Why do the LA and LO phonons stick together at X in diamond but not in AlSb?

Why are the longitudinal acoustic and optical modes degenerate at X in the diamond structure, but split in a zincblende crystal such as AlSb? What is the smallest model that shows this, and which atoms move?

Answer

Six amplitudes and two force constants are enough.

The model

Put Al on an fcc lattice containing the origin (cube edge a), and Sb on its copy shifted by τ = (a/4)(1,1,1). The bonds from Al are (a/4)s, with s = (1,1,1), (1,−1,−1), (−1,1,−1), (−1,−1,1). Assume harmonic nearest-neighbour forces. A bond's threefold axis and mirrors restrict its stiffness matrix to

K = (α − β)·1 + β s sᵀ.

Take 0 < β < α, so that K is positive definite. Identical atoms give the diamond structure.

At X, q = (2π/a)(0,0,1), the displacements are standing waves: U cos(2πz/a) on Al and V sin(2πz/a) on Sb. The neighbours of the Al at the origin move by s_z V, those of the Sb at τ by s_z U. Summed over bonds, ΣK = 4α·1, while the nonzero entries of Σs_z K are xy and yx, both 4β. Hence

M_Al ω² U = 4αU − 4β(V_y, V_x, 0),
M_Sb ω² V = 4αV − 4β(U_y, U_x, 0).

Solution

Along z the coupling cancels, because two neighbours move up and two down. Each longitudinal mode therefore moves one sublattice only:

ω_LO² = 4α/M_Al (Sb at rest),
ω_LA² = 4α/M_Sb (Al at rest).

The transverse pairs (U_x, V_y) and (U_y, V_x) both obey (4α − M_Al ω²)(4α − M_Sb ω²) = 16β², giving two doublets, TO (+) and TA (−):

ω² = 2α(1/M_Al + 1/M_Sb) ± 2√[α²(1/M_Al − 1/M_Sb)² + 4β²/(M_Al M_Sb)].

Equal masses M leave three doublets:

ω_L² = 4α/M, ω_T² = 4(α ± β)/M.

Take M_Al = 26.98 amu, M_Sb = 121.76 amu and assumed constants α = 40 N/m, β = 30 N/m. The model frequencies ω/2π follow, with the diamond case at the mean mass, 74.37 amu, in brackets:

TO: 10.1 THz (7.58 THz)
LO: 9.51 THz (5.73 THz)
LA: 4.48 THz (5.73 THz)
TA: 2.78 THz (2.86 THz)

The general statement

In zincblende the point operations preserving X form D2d. An operation R sends U → RU and V → ±RV, with the minus sign when R reverses z, since the sine is odd. Thus V_z is invariant (X1), U_z transforms like z (X3), and each sublattice's transverse amplitudes transform like x, y (X5):

X1 + X3 + 2X5.

X1 and X3 occur once each and cannot mix, so the one-sublattice patterns hold for any harmonic forces with this symmetry. Moving the origin to Sb swaps these two labels. Symmetry does not equate the two stiffnesses, so the ratio ω_LO/ω_LA = √(M_Sb/M_Al) = 2.12 belongs to the model.

Diamond adds the inversion P: r → τ − r, which sends (U, V) → (−V, −U). Let C be the twofold rotation about x. PC and CP differ by the lattice translation (a/2)(0,1,1), whose Bloch factor at X is −1. So P anticommutes with C and turns a mode with C = +1 into a degenerate one with C = −1. Every level is paired, whatever the range of the forces.

The longitudinal pair U_z, V_z forms diamond's twofold X1. The product of P and the mirror x ↔ y is +1 on the TO doublet and −1 on the TA doublet, so these are inequivalent representations, which we label X4 (TO) and X3 (TA). The model's three doublets are therefore X1 + X3 + X4. In AlSb, P would exchange Al with Sb and is no symmetry, so the longitudinal pair splits.

The plot below shows the model's frequencies at X against the mass asymmetry δ = (M_Sb − M_Al)/(M_Sb + M_Al), with the mean mass held at 74.37 amu, α = 40 N/m and β = 30 N/m. LO and LA meet only at δ = 0, the diamond case, and part as δ grows: LO rises because it moves only the lighter atom, and LA falls because it moves only the heavier one. The transverse modes remain doublets throughout, and the vertical line marks AlSb at δ = 0.637.

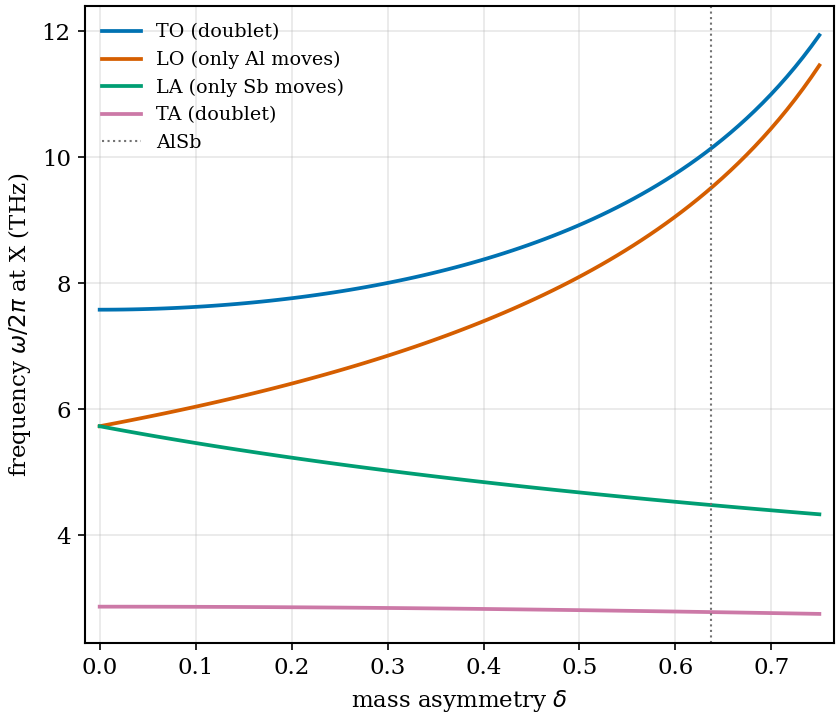

